Student: An emitter inductor feeds amplified current back into the input loop. How can the minimum noise factor survive that?

Lecturer: Write the loop. Time dependence is e^(+jωt), and port currents flow inward. The lower transistor of the SiGe HBT cascode is a hybrid-π: base resistance rb, base-emitter admittance Yπ = gm/β + jωCπ, ωT = gm/Cπ. Collector-base capacitance and output conductance are zero; the upper transistor is a noiseless current buffer. Noise comes from v_b, the thermal voltage of rb, and the shot currents i_b and i_c. With a lossless inductor L and source impedance Zs = Rs + jXs:

v_b = (Zs + rb + jωL) I1 + v + jωL (gm v + i_c)
I1 = Yπ v + i_b
I2 = gm v + i_c

Solve for I2 and divide by the transfer from v_b to I2. The equivalent input voltage is

e = v_b − Z i_b + (1 + Z Yπ) i_c/gm, with Z = Zs + rb + jωL.

So L enters through the sum Zs + jωL, and F′(Zs) = F(Zs + jωL). Rs is untouched.

Student: Then what are the optimum and the minimum?

Lecturer: Take uncorrelated sources with one-sided densities 4kT·rb, 2kT·gm for i_c and 2kT·gm/β for i_b, and a source at the device temperature T. Six quantities, ω, ωT, β, gm, rb and L, reduce to four pure numbers:

u = ω/ωT, β, ρ = gm rb, λ = gm ωT L.

Put a = 1 + 1/β, q = a/β, g = u² + q. Completing the square gives

F′ = Fmin + (gn/Rs)|Zs − Zopt′|², gn = gm g/2
Zopt′ = Zopt − jωL, gm Zopt = r + ju/g
r² = ρ² + 2ρa/g + q/g²
Fmin = 1 + 1/β + g(ρ + r)

Neither Fmin nor gn contains λ.

Student: And transistor size?

Lecturer: At fixed current density, let gm grow with size and rb fall inversely, with β and ωT fixed. Then ρ and Fmin stay fixed, while Ropt = r/gm falls inversely with size.

Student: I was told the inductor adds ωT L to the input resistance. Is that true for a bipolar device?

Lecturer: In a limit. The added impedance is jωL(1 + h21), with h21 = gm/Yπ. Its real part is ωT L k²/(1 + k²), with k = βu. For small k it is ωT L(k² − k⁴); for large k it is ωT L(1 − 1/k²). The crossover is f = fT/β.

Student: Does the noise cross over there too?

Lecturer: No, at u² = q. Below it, with S = √(q + 2ρaq + ρ²q²),

Fmin ≈ 1 + 1/β + ρq + S + u²[ρ + ρ(a + ρq)/S].

For β → ∞ and small ρu², Fmin ≈ 1 + u√(2ρ) + ρu².

Base resistance has three regimes:

small ρ: r ≈ √q/g + ρ√(β + 1)
middle: r ≈ √(2ρa/g) [1 + 1/(4βρg) + ρg/(4a)]
large ρ: r ≈ ρ + a/g

Equating neighbouring terms of r² puts the crossovers at ρ = 1/(2βg) and ρ = 2a/g.

Student: So size and L give noise and power match together?

Lecturer: Two resistance conditions, yes. Size sets Ropt = R0, and Re Zin′ = Ropt requires

λ = [(r − ρ)(u² + 1/β²) − 1/β]/u².

A lossless series base inductor supplies Xopt − ωL. The remaining loop reactance is

ΔX = u(λ − 1/g)/[gm β(u² + 1/β²)].

At fixed u and ρ it vanishes as 1/β for large β. At finite β it vanishes if λ = 1/g, which is also where Xopt′ changes sign.

Student: Put numbers on it.

Lecturer: Take 24 GHz, 290 K and R0 = 50 Ω, with assumed fT = 200 GHz, β = 300 and ρ = 2. The model gives:

Collector current: 7.76 mA
Emitter inductance: 34.1 pH
Base inductance: 110 pH
Minimum noise figure: 1.19 dB
Remaining reactance: −3.85 Ω
Reflected power: 0.148 %

The resistance crossover is at 0.667 GHz and the noise crossover at 11.6 GHz, both below the operating frequency. The ρ crossovers are 0.0939 and 113, so this device is in the middle regime.

Student: And the inductance itself: what is small or large?

Lecturer: At this size, the added resistance equals the original input resistance at 5.73 pH. Xopt′ reaches zero at 145 pH. The chosen L lies between them: it dominates the input resistance, yet leaves the optimum source inductive.

Student: Could I use the recipe at any lower frequency?

Lecturer: No. The required λ is zero at 1.80 GHz and negative at half that frequency. There Re Zin already exceeds Ropt, and a positive L raises it further.

Frequency is varied in the plot, while the transistor keeps the size chosen for 24 GHz, with fT = 200 GHz, β = 300 and ρ = 2; the emitter inductance is either zero or 34.1 pH. The inductor lifts the input resistance to Ropt at the operating frequency and leaves the Ropt curve where it was. Without the inductor, the input resistance crosses Ropt at 1.80 GHz, and to the left of that crossing both input curves lie above Ropt.

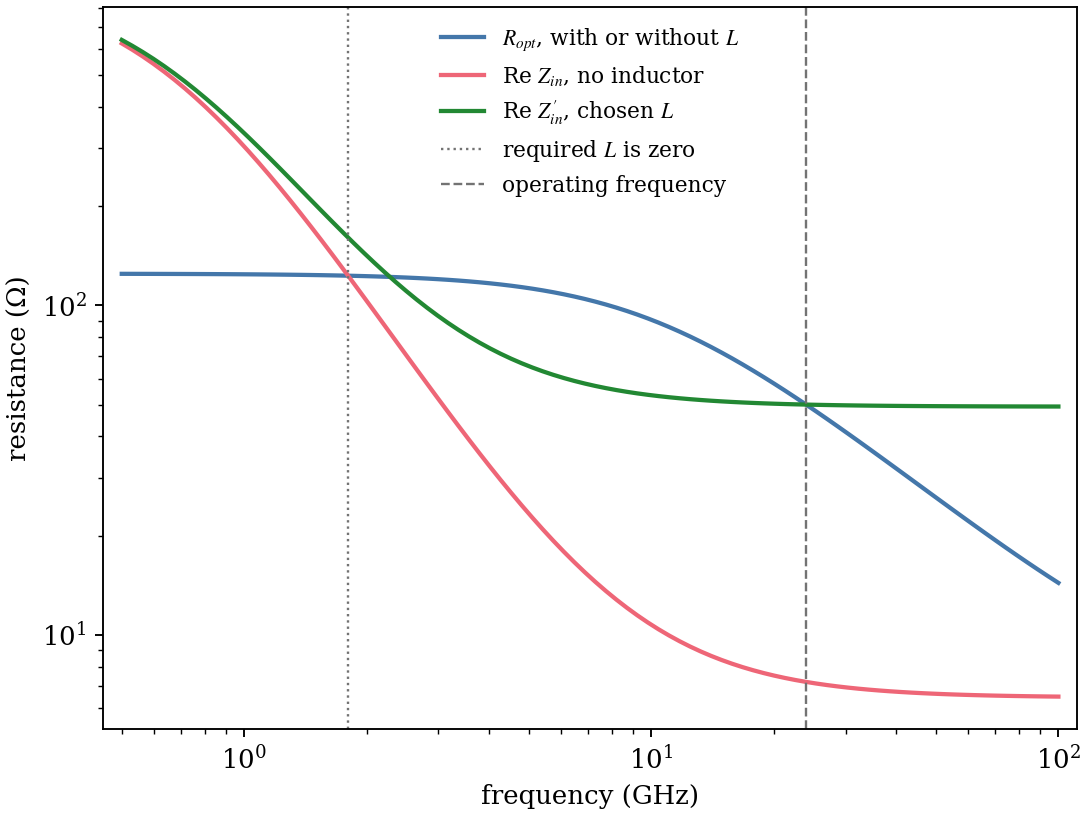

